# Current statistics of the symmetric exclusion process by inverse scattering

## Model and result

The symmetric simple exclusion process (SSEP) is defined on the sites $i\in\mathbb Z$ of a chain, each of which is empty or holds one particle. A particle attempts a hop to each of its two neighbours at rate 1, and the hop takes place if the target site is empty. With the lattice spacing as the unit of length, the diffusion coefficient is $D=1$.

At time zero the sites are occupied independently, with probability $\rho_a$ for $i\le 0$ and $\rho_b$ for $i>0$, where $0<\rho_a,\rho_b<1$. The integrated current $Q_t$ is the number of hops from site 0 to site 1 up to time $t$, minus the number of reverse hops. The average $\langle\cdot\rangle$ is *annealed*: it runs over the initial occupations as well as the hops. For real $\lambda$ we derive the Derrida–Gerschenfeld formula

$$\mu(\lambda)\equiv\lim_{t\to\infty}\frac{\ln\langle e^{\lambda Q_t}\rangle}{\sqrt t}=F(\omega),\qquad F(\omega)=\frac1\pi\int_{-\infty}^{\infty}\ln\left(1+\omega e^{-k^2}\right)dk,\tag{1}$$

$$\omega=\rho_a(1-\rho_b)(e^{\lambda}-1)+\rho_b(1-\rho_a)(e^{-\lambda}-1).\tag{2}$$

Multiplying out shows that

$$1+\omega=(1-\rho_a+\rho_ae^{\lambda})(1-\rho_b+\rho_be^{-\lambda})>0,\tag{3}$$

so $1+\omega e^{-k^2}$ is positive for every real $k$.

## Premises

We use the scaled position $x=i/\sqrt t$ and the scaled time $\tau=t'/t$, with $0\le t'\le t$. Subscripts $x$ and $\tau$ denote derivatives. Integrals without limits run over all real $x$ and over $0\le\tau\le1$. The step function is $\theta(x)$, and the mean initial profile $\bar\rho(x)$ equals $\rho_a$ for $x<0$ and $\rho_b$ for $x>0$.

**P1. Macroscopic fluctuation theory.** We take the large-deviation principle of the SSEP as given. The coarse-grained density $\rho$ and current $j$ obey $\rho_\tau+j_x=0$. To leading exponential order as $t\to\infty$, a history has probability $\exp[-\sqrt t\,(C_0+C_1)]$, where

$$C_0=\int dx\left[\rho\ln\frac{\rho}{\bar\rho}+(1-\rho)\ln\frac{1-\rho}{1-\bar\rho}\right]_{\tau=0},\qquad C_1=\iint dx\,d\tau\,\frac{(j+\rho_x)^2}{4\chi},$$

and $\chi=\rho(1-\rho)$. Here $C_0$ is the cost of the initial profile, and $C_1$ is the cost of departures from Fick's law $j=-\rho_x$. Particle conservation gives $Q_t=q\sqrt t$ with $q=\int_0^\infty[\rho(x,1)-\rho(x,0)]\,dx$. The average of $e^{\lambda Q_t}$ is evaluated by the Laplace principle:

$$\mu(\lambda)=\max_{\rho,\,j}W,\qquad W=\lambda q-C_0-C_1.\tag{4}$$

**P2. Regularity.** The maximising history exists and depends continuously on $\lambda$. It is smooth for $0<\tau<1$. The $x$ derivatives of $\rho$, and of the multiplier $H$ introduced in Step 1, decay at least exponentially as $|x|\to\infty$. The fields $u$ and $v$ built from them in Step 2 have limits at $\tau=0$ and $\tau=1$ whose singular part is at most a delta function at $x=0$. The field $u$ has no singular part at $\tau=1$, and $v$ has none at $\tau=0$.

## Step 1. Equations of the optimal history

We impose particle conservation by adding $-\iint H(\rho_\tau+j_x)\,dx\,d\tau$ to $W$. Varying $j$ and integrating by parts gives

$$j=-\rho_x+2\chi H_x.\tag{5}$$

We write $\chi'=d\chi/d\rho=1-2\rho$. Varying $\rho$ at intermediate times and using (5) gives $H_\tau+H_{xx}+\chi'H_x^2=0$. Together with the conservation law, this yields

$$\rho_\tau=\rho_{xx}-2(\chi H_x)_x,\qquad H_\tau=-H_{xx}-\chi'H_x^2.\tag{6}$$

The integration by parts in $\tau$ leaves the end terms $-H\,\delta\rho$ at $\tau=1$ and $+H\,\delta\rho$ at $\tau=0$. They combine with the variations of $\lambda q$ and $C_0$ to give

$$H(x,1)=\lambda\theta(x),\qquad H(x,0)=\lambda\theta(x)+\ln\frac{\rho(x,0)}{1-\rho(x,0)}-\ln\frac{\bar\rho}{1-\bar\rho}.\tag{7}$$

Far from the origin the gradients vanish, so by (6) the fields there do not depend on $\tau$. Conditions (7) then fix $(\rho,H)\to(\rho_a,0)$ as $x\to-\infty$ and $(\rho,H)\to(\rho_b,\lambda)$ as $x\to+\infty$.

## Step 2. Mapping to the AKNS system

Define

$$p=H_x,\qquad w=\rho_x-\chi p,\qquad \Lambda(x,\tau)=\int_{-\infty}^x\chi'p\,dy,$$

$$u=w\,e^{-\Lambda},\qquad v=-p\,e^{\Lambda}.\tag{8}$$

We first find $\Lambda_\tau$. Equations (6) give $p_\tau=-p_{xx}-(\chi'p^2)_x$, and $(\chi')_\tau=-2\rho_\tau$. Therefore

$$(\chi'p)_\tau=-\chi'p_{xx}-2p\rho_{xx}+6\chi'\rho_xp^2+(4\chi-2\chi'^2)\,pp_x.$$

The right side is an $x$ derivative, and integration from $-\infty$ gives

$$\Lambda_\tau=-\chi'p_x-2\rho_xp+(2\chi-\chi'^2)p^2.$$

With $\Lambda_x=\chi'p$ and $\Lambda_{xx}=\chi'p_x-2\rho_xp$, we obtain the two combinations

$$\Lambda_\tau+\Lambda_{xx}+\Lambda_x^2=2\chi p^2-4\rho_xp,\qquad -\Lambda_\tau+\Lambda_{xx}-\Lambda_x^2=2\chi'p_x-2\chi p^2.$$

Equations (6) also give

$$p_\tau+p_{xx}=2\rho_xp^2-2\chi'pp_x,$$

$$w_\tau-w_{xx}=-(\chi p)_\tau-(\chi p)_{xx}=2\rho_xpw-2\chi'(pw)_x.$$

We insert these four relations into the derivatives of (8). The terms containing $\chi'$ cancel:

$$e^{\Lambda}(u_\tau-u_{xx})=w_\tau-w_{xx}+2w_x\Lambda_x+w(-\Lambda_\tau+\Lambda_{xx}-\Lambda_x^2)=2pw^2,$$

$$-e^{-\Lambda}(v_\tau+v_{xx})=p_\tau+p_{xx}+2p_x\Lambda_x+p(\Lambda_\tau+\Lambda_{xx}+\Lambda_x^2)=-2p^2w.$$

Since $uv=-pw$, these are the Ablowitz–Kaup–Newell–Segur (AKNS) equations

$$u_\tau=u_{xx}-2u^2v,\qquad v_\tau=-v_{xx}+2uv^2.\tag{9}$$

To transform the end conditions, write

$$u=\chi e^{-\Lambda}\,\partial_x\left[\ln\frac{\rho}{1-\rho}-H\right].$$

By (7), the bracket is constant on each half-line at $\tau=0$, so $u(x,0)$ vanishes for $x\ne0$. Likewise $H(x,1)$ is constant on each half-line, so $v(x,1)$ vanishes for $x\neq0$. By P2,

$$u(x,0)=u_0\,\delta(x),\qquad v(x,1)=v_1\,\delta(x),\tag{10}$$

with constants $u_0$ and $v_1$ whose product is found in Step 4.

## Step 3. Scattering data

For a real spectral parameter $k$, consider the linear system $\Psi_x=U\Psi$, $\Psi_\tau=V\Psi$ with

$$U=\begin{pmatrix}-ik/2&v\\u&ik/2\end{pmatrix},\qquad V=\begin{pmatrix}k^2/2+uv&ikv-v_x\\iku+u_x&-k^2/2-uv\end{pmatrix}.$$

Matrix multiplication gives

$$U_\tau-V_x+[U,V]=\begin{pmatrix}0&v_\tau+v_{xx}-2uv^2\\u_\tau-u_{xx}+2u^2v&0\end{pmatrix}.$$

This vanishes by (9), so the two linear equations are compatible. Put $\sigma_3=\mathrm{diag}(1,-1)$ and $\Psi=e^{-ikx\sigma_3/2}\Phi$. The spatial equation becomes

$$\Phi_x=\begin{pmatrix}0&ve^{ikx}\\ue^{-ikx}&0\end{pmatrix}\Phi.\tag{11}$$

At each $\tau$ we take the solution that tends to the identity as $x\to-\infty$, and we define the scattering matrix $S(k,\tau)$ as its limit at $x\to+\infty$. The matrix in (11) is traceless, so $\det S=1$.

By compatibility, the matrix $T$ that carries $\Psi$ from $x_1$ to $x_2$ obeys $T_\tau=V(x_2)T-TV(x_1)$. At both infinities $V$ tends to $k^2\sigma_3/2$, which commutes with $e^{ikx\sigma_3/2}$. Hence $S_\tau=\tfrac12k^2[\sigma_3,S]$. The diagonal entries are therefore constant in time, and

$$S_{12}(k,\tau)=e^{-k^2(1-\tau)}S_{12}(k,1),\qquad S_{21}(k,\tau)=e^{-k^2\tau}S_{21}(k,0).\tag{12}$$

At the two end times, (11) can be integrated directly. At $\tau=0$ its matrix is upper triangular on each half-line, and the delta function in $u$ contributes a lower triangular factor between them:

$$S(k,0)=\begin{pmatrix}1&\hat v_R\\0&1\end{pmatrix}\begin{pmatrix}1&0\\u_0&1\end{pmatrix}\begin{pmatrix}1&\hat v_L\\0&1\end{pmatrix}.$$

Here $\hat v_L$ and $\hat v_R$ are the integrals of $v(x,0)e^{ikx}$ over $x<0$ and $x>0$. The product has $S_{21}(k,0)=u_0$.

At $\tau=1$ the roles are exchanged. Let $\hat u_L$ and $\hat u_R$ be the integrals of $u(x,1)e^{-ikx}$ over $x<0$ and $x>0$. Then

$$S(k,1)=\begin{pmatrix}1&0\\\hat u_R&1\end{pmatrix}\begin{pmatrix}1&v_1\\0&1\end{pmatrix}\begin{pmatrix}1&0\\\hat u_L&1\end{pmatrix}=\begin{pmatrix}1+v_1\hat u_L&v_1\\\hat u_L+\hat u_R+v_1\hat u_L\hat u_R&1+v_1\hat u_R\end{pmatrix}.$$

Thus $S_{12}(k,1)=v_1$, and (12) gives $S_{12}S_{21}=u_0v_1e^{-k^2}$ at every $\tau$. We name the diagonal entries $A_+=S_{11}=1+v_1\hat u_L$ and $A_-=S_{22}=1+v_1\hat u_R$. The condition $\det S=1$ becomes

$$A_+(k)A_-(k)=1+u_0v_1e^{-k^2}.\tag{13}$$

## Step 4. The product $u_0v_1$ equals $\omega$

At $k=0$ and $0<\tau<1$, equation (11) is solved by

$$G=e^{\Lambda\sigma_3/2}B(\rho)\,e^{H\sigma_3/2},\qquad B(\rho)=\begin{pmatrix}1&1\\\rho-1&\rho\end{pmatrix},\qquad\det B=1.$$

To verify this, use $(\Lambda+H)_x=2(1-\rho)p$ and $(\Lambda-H)_x=-2\rho p$. The first column has entries $G_{11}=e^{(\Lambda+H)/2}$ and $G_{21}=(\rho-1)e^{(H-\Lambda)/2}$. Their derivatives are $(1-\rho)pG_{11}=vG_{21}$ and $we^{(H-\Lambda)/2}=uG_{11}$. The second column has entries $G_{12}=e^{(\Lambda-H)/2}$ and $G_{22}=\rho e^{-(\Lambda+H)/2}$, whose derivatives are $vG_{22}$ and $uG_{12}$ in the same way.

It follows that $S(0,\tau)=G(+\infty)G(-\infty)^{-1}$. With the far-field values of Step 1 and $\Lambda_\infty=\Lambda(+\infty,\tau)$,

$$S(0,\tau)=e^{\Lambda_\infty\sigma_3/2}B(\rho_b)\,e^{\lambda\sigma_3/2}B(\rho_a)^{-1}.$$

Its off-diagonal entries are

$$S_{12}=-e^{\Lambda_\infty/2}\left(e^{\lambda/2}-e^{-\lambda/2}\right),$$

$$S_{21}=-e^{-\Lambda_\infty/2}\left[\rho_a(1-\rho_b)e^{\lambda/2}-\rho_b(1-\rho_a)e^{-\lambda/2}\right].$$

The unknown $\Lambda_\infty$ cancels in their product, which is the expression (2). By Step 3 the same product is $u_0v_1$, so $u_0v_1=\omega$.

## Step 5. The scalar Riemann–Hilbert problem

Since $\hat u_L$ is an integral over $x<0$, the function $A_+$ is analytic for $\operatorname{Im}k>0$. Similarly, $A_-$ is analytic for $\operatorname{Im}k<0$. Each tends to 1 at infinity in its half-plane, by the Riemann–Lebesgue lemma. Equation (13) asks for two such functions whose product on the real axis is $1+\omega e^{-k^2}$.

Neither function vanishes on the real axis, because their product is positive by (3). By the argument principle, the number of zeros of each in its half-plane is then a winding number, an integer that varies continuously with $\lambda$ by P2. At $\lambda=0$ the maximiser has $H=0$, hence $v=0$ and $A_\pm=1$. There are therefore no zeros at any real $\lambda$.

The logarithms $\ln A_\pm$ are thus analytic in their half-planes and vanish at infinity. On the real axis they satisfy

$$\ln A_++\ln A_-=\ln\left(1+\omega e^{-k^2}\right).$$

We write this relation at a real point $k'$, divide by $2\pi i(k'-k)$ with $\operatorname{Im}k>0$, and integrate over $k'$. Closing the contour upwards for the first term gives $\ln A_+(k)$. Closing it downwards for the second term gives zero. Hence

$$\ln A_+(k)=\frac1{2\pi i}\int_{-\infty}^{\infty}\frac{\ln(1+\omega e^{-k'^2})}{k'-k}\,dk'.\tag{14}$$

At $k=i\kappa$ with $\kappa\to+\infty$, this gives

$$\ln A_+(i\kappa)=\frac{F(\omega)}{2\kappa}+O(\kappa^{-2}).\tag{15}$$

## Step 6. A conserved integral

We now compute the same asymptotic term from (11) at a time $0<\tau<1$. The first column of $\Phi$ extends to $\operatorname{Im}k>0$, because the integral equation for $\Phi_{11}$ contains $k$ through $e^{ik(x-y)}$ with $x>y$. For $k=i\kappa$, the ratio $r=e^{ikx}\Phi_{21}/\Phi_{11}$ obeys

$$r_x=-\kappa r+u-vr^2,\qquad(\ln\Phi_{11})_x=vr.$$

For large $\kappa$ the first equation gives $r=u/\kappa+O(\kappa^{-2})$. Integrating the second gives $\ln A_+(i\kappa)=\kappa^{-1}\int uv\,dx+O(\kappa^{-2})$. Comparison with (15) yields, for $0<\tau<1$,

$$\int uv\,dx=\tfrac12F(\omega).\tag{16}$$

## Step 7. From the conserved integral to $\mu$

Stretch the maximising history in space by a factor $s>0$:

$$\rho(x,\tau)\to\rho(x/s,\tau),\qquad j(x,\tau)\to s\,j(x/s,\tau).$$

The stretched history conserves particles, so it is admissible in (4). The step $\bar\rho$ is unchanged by the stretching, so $q$ and $C_0$ are both multiplied by $s$. Changing the integration variable in $C_1$ gives

$$W(s)=s\left[\lambda q-C_0-\iint dx\,d\tau\,\frac{(sj+\rho_x/s)^2}{4\chi}\right],$$

where all quantities on the right belong to the unstretched history. The function $W(s)$ has its maximum $\mu$ at $s=1$, so its derivative vanishes there:

$$0=\mu-\iint dx\,d\tau\,\frac{(j+\rho_x)(j-\rho_x)}{2\chi}.$$

By (5), $j+\rho_x=2\chi p$ and $j-\rho_x=-2w$. The integrand is therefore $-2pw=2uv$, and (16) gives

$$\mu(\lambda)=2\iint uv\,dx\,d\tau=F(\omega).$$

This proves (1) under P1 and P2, for all real $\lambda$ and $0<\rho_a,\rho_b<1$.

## Cumulants and the tail

For $|\omega|<1$ we expand the logarithm in (1) and integrate each Gaussian:

$$F(\omega)=\frac1{\sqrt\pi}\sum_{n\ge1}\frac{(-1)^{n+1}\omega^n}{n^{3/2}}.\tag{17}$$

The first two derivatives with respect to $\lambda$ at zero give, to leading order in $t$,

$$\langle Q_t\rangle=(\rho_a-\rho_b)\sqrt{\frac t\pi},\qquad\operatorname{Var}Q_t=\left[\rho_a+\rho_b-2\rho_a\rho_b-\frac{(\rho_a-\rho_b)^2}{\sqrt2}\right]\sqrt{\frac t\pi}.\tag{18}$$

Since $\mu$ is finite and differentiable for all real $\lambda$, the Gärtner–Ellis theorem applies. It gives $\ln P(Q_t\approx q\sqrt t)\simeq-\sqrt t\,I(q)$, where the rate function $I(q)=\max_\lambda[\lambda q-\mu(\lambda)]$ has the parametric form

$$q=\frac1\pi\frac{d\omega}{d\lambda}\int_{-\infty}^\infty\frac{dk}{e^{k^2}+\omega},\qquad I=\lambda q-F(\omega).\tag{19}$$

For $\lambda\to+\infty$, put $\ell=\ln\omega$. By (2), $\ell=\lambda+\ln[\rho_a(1-\rho_b)]+O(e^{-\lambda})$. We split the integrand of (1) as

$$\ln\left(1+e^{\ell-k^2}\right)=\max(\ell-k^2,0)+\ln\left(1+e^{-|\ell-k^2|}\right).$$

The first term integrates to $\tfrac43\ell^{3/2}$. The second is bounded by $\ln2$ and decays exponentially over a distance of order $\ell^{-1/2}$ from $k=\pm\sqrt\ell$, so its integral tends to zero. Hence $F=4\ell^{3/2}/(3\pi)+o(1)$.

The maximum of $\ell q-4\ell^{3/2}/(3\pi)$ lies at $\ell=\pi^2q^2/4$ and equals $\pi^2q^3/12$. Restoring the shift between $\lambda$ and $\ell$ gives

$$I(q)=\frac{\pi^2q^3}{12}-q\ln[\rho_a(1-\rho_b)]+o(1),\qquad q\to+\infty.\tag{20}$$

The leading term does not depend on the densities:

$$\ln P(Q_t\approx Q)\simeq-\frac{\pi^2Q^3}{12\,t}.$$

Here $t\to\infty$ is taken first at fixed $q=Q/\sqrt t$, and $q\to+\infty$ afterwards. The negative tail follows by exchanging $\rho_a$ and $\rho_b$, because (2) is invariant under this exchange combined with $\lambda\to-\lambda$.

## Low density and independent walkers

For comparison, take walkers with the same hop rates but without exclusion. Their initial occupation numbers are independent Poisson variables with means $\rho_a$ on the left and $\rho_b$ on the right. For large $t$ each displacement is Gaussian with variance $2t$. A walker starting at $x$ therefore ends on the other side with probability $\tfrac12\operatorname{erfc}(|x|/2)$, whose integral over a half-line is $1/\sqrt\pi$.

Independent selection from a Poisson population gives a Poisson count. Thus $Q_t$ is the difference of two independent Poisson variables with means $\rho_a\sqrt{t/\pi}$ and $\rho_b\sqrt{t/\pi}$, and

$$\mu_{\rm ind}=\frac{\omega_0}{\sqrt\pi},\qquad\omega_0=\rho_a(e^\lambda-1)+\rho_b(e^{-\lambda}-1).$$

The mean equals that in (18), and the variance is $(\rho_a+\rho_b)\sqrt{t/\pi}$. The condition $q=d\mu_{\rm ind}/d\lambda$ is a quadratic equation for $e^\lambda$, and its positive root gives

$$I_{\rm ind}(q)=q\ln\frac{\sqrt\pi\,q+R}{2\rho_a}-\frac{R-\rho_a-\rho_b}{\sqrt\pi},\qquad R=\sqrt{\pi q^2+4\rho_a\rho_b}.\tag{21}$$

Equation (2) can be written as $\omega=\omega_0-2\rho_a\rho_b(\cosh\lambda-1)$. Three consequences follow.

- If both densities are multiplied by $\epsilon\to0$ at fixed $\lambda$, then (17) gives $\mu=\mu_{\rm ind}+O(\epsilon^2)$. Independent walkers are the low-density limit.
- Since $\omega\le\omega_0$ and $\ln(1+y)\le y$, we have $\mu\le\mu_{\rm ind}$ for every $\lambda$. Hence $I(q)\ge I_{\rm ind}(q)$ for every $q$.
- At fixed densities, however low, $\omega$ grows without bound with $\lambda$. The rate function $I$ then grows as $q^3$, whereas $I_{\rm ind}$ grows as $q\ln q$.

## Numerical illustration: dopants crossing an interface

We model a doped semiconductor as a bundle of independent SSEP chains normal to an interface, with one dopant at most per site and no barrier at the interface. The sites form a simple cubic lattice with an assumed spacing $d$ = 0.3 nm. The assumed diffusion coefficient is $D$ = 10⁻¹⁴ cm²/s on both sides. All results below are those of this model, not measured properties of silicon.

The dopant concentrations are $n_a$ = 10²⁰ cm⁻³ and $n_b$ = 10¹⁸ cm⁻³. We count the net number $N$ of dopants that cross a square window of side $L$ = 30 nm during a time $t_{\rm d}$ = 100 s. The dimensionless parameters are:

- occupations $\rho_a=n_ad^3$ = 0.00270 and $\rho_b=n_bd^3$ = 2.70 × 10⁻⁵;
- time $t=Dt_{\rm d}/d^2$ = 1110;
- number of chains $M=L^2/d^2$ = 10000.

Cumulants of independent chains add, so $\ln\langle e^{\lambda N}\rangle\simeq M\sqrt t\,F(\omega)$ and $\ln P(N)\simeq-M\sqrt t\,I(q)$ with $q=N/(M\sqrt t)$. All values are evaluated from these leading-order forms in $t$.

With or without exclusion, the mean is

$$\langle N\rangle=L^2(n_a-n_b)\sqrt{Dt_{\rm d}/\pi},$$

which equals 502.7. The variance is 511.9 with exclusion and 512.8 for independent walkers, a reduction of 0.19 %.

For each $\lambda$ in the table, $\omega$ comes from (2), $q$ and $I$ come from (19), and $I_{\rm ind}$ comes from (21) at the same $q$.

| $\lambda$ | $\omega$ | $q$ | $N/\langle N\rangle$ | $I$ | $I_{\rm ind}$ | $I/I_{\rm ind}$ |
|---|---|---|---|---|---|---|
| 1 | 0.00462 | 0.00412 | 2.73 | 0.001518 | 0.001514 | 1.003 |
| 6 | 1.09 | 0.360 | 239 | 1.700 | 1.610 | 1.056 |
| 12 | 439 | 1.55 | 1030 | 12.01 | 9.187 | 1.308 |
| 30 | 2.89 × 10¹⁰ | 3.12 | 2070 | 43.39 | 20.69 | 2.097 |

The first row describes a net transfer of 1374 dopants. Its exponent $M\sqrt t\,I$ is 506.0 with exclusion and 504.6 without, a difference of less than one percent. In the last row the tail formula (20) gives $I$ = 43.50, within one percent of the tabulated value, and exclusion more than doubles the exponent.

The large-$q$ expansion that led to (20) is plotted for $\rho_a$ = 0.00270 and $\rho_b$ = 2.70 × 10⁻⁵, together with the four tabulated values of $I$ and the rate function $I_{\rm ind}$ of independent walkers. The tabulated values lie close to $I_{\rm ind}$ at small $q$ and follow (20) at large $q$, where exclusion makes a given current far less probable. The density-independent term $\pi^2q^3/12$ alone falls well below them, so the term linear in $q$ is still needed throughout this range.

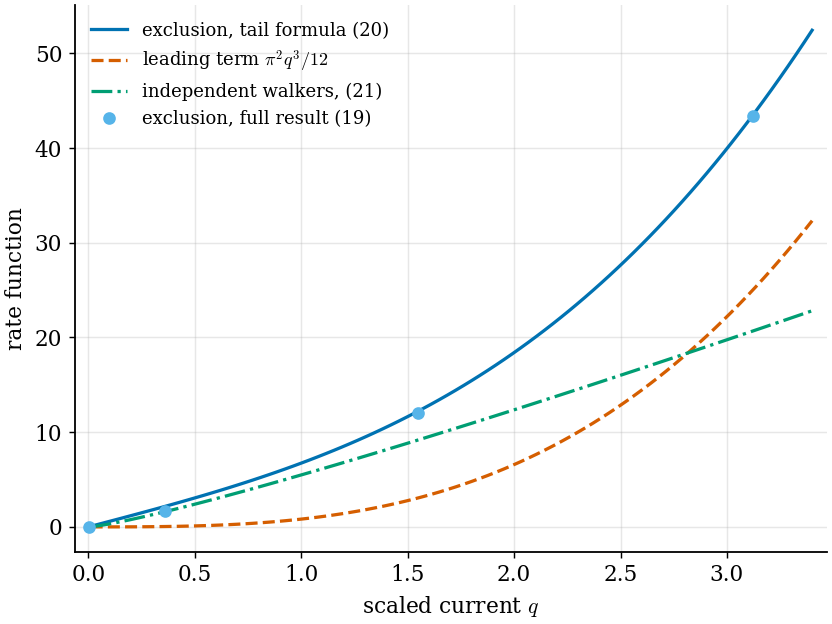

